# How strong must the magnetism be?

In some magnets, neighbouring atoms point in opposite directions and cancel, yet electrons still have different energies depending on their spin. That difference could help sort electrons by spin, so a designer may want it large. Two influences compete. The magnetic order pushes each spin towards its own half of the atoms, with a strength $\Delta$: the energy is lowered by $\Delta$ on one half and raised by $\Delta$ on the other. Hopping between the halves, with strength $t_1$, mixes them again.

The curves come from a simple lattice model, not a particular material. They follow the lower energy band for an electron wave, labelled P, that runs along one crystal axis and repeats every three cells.

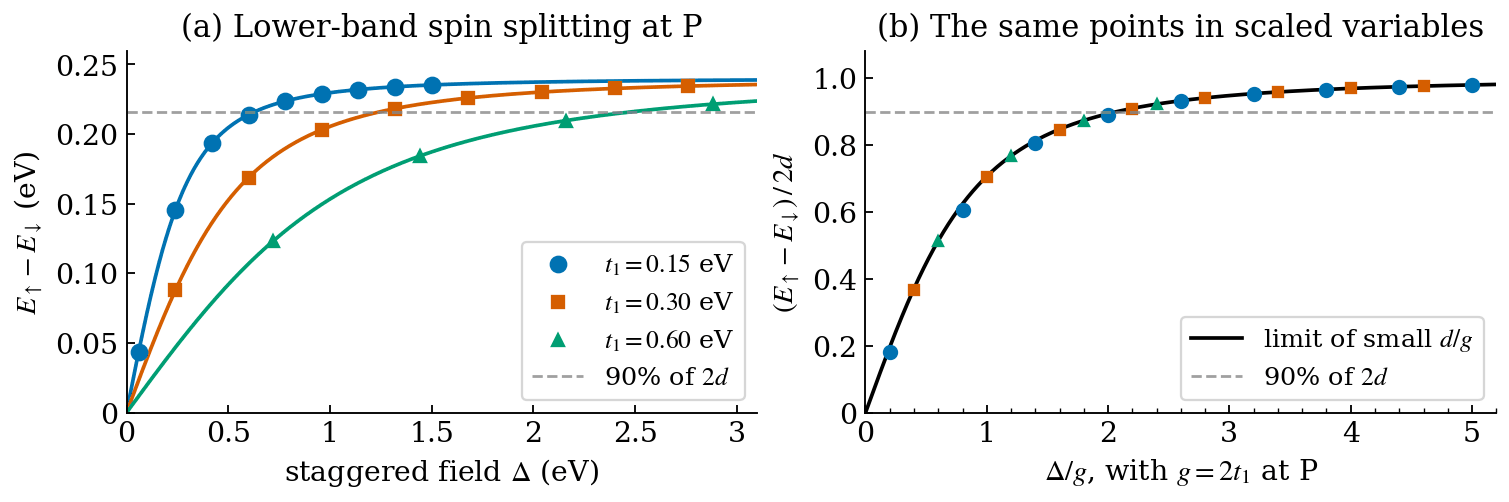

On the left, all three curves climb towards the same ceiling, called $2d$. Easier hopping between the halves only delays the climb. On the right, $\Delta$ is divided by $g=2t_1$, and the three sets of points fall almost on one curve.

That curve is the design chart while $d$ stays below half of $g$, as at every point here. Suppose you want 90% of the ceiling. Find where the black curve meets the dashed line and read the number below it: $\Delta$ must be that many times $2t_1$. If your material offers $\Delta=1$ eV, $t_1$ has to stay just under 0.25 eV. The left panel agrees: at 1 eV, the blue curve is above the dashed line and the orange one below.

Pushing further pays poorly. Going from the crossing to the right-hand end of the chart takes more than twice the magnetic strength and gains only about 8% of the ceiling.

To raise the ceiling itself, look for a different property. Within each half of the atoms, electrons hop more easily along one axis than along the other, and the favoured axis is swapped between the halves. The greater this contrast, the higher the ceiling. If $d$ comes to rival $g$, though, 90% takes more $\Delta$ than the chart says. For waves running along the cell diagonals the two directions balance, and no magnetic strength will separate the spins.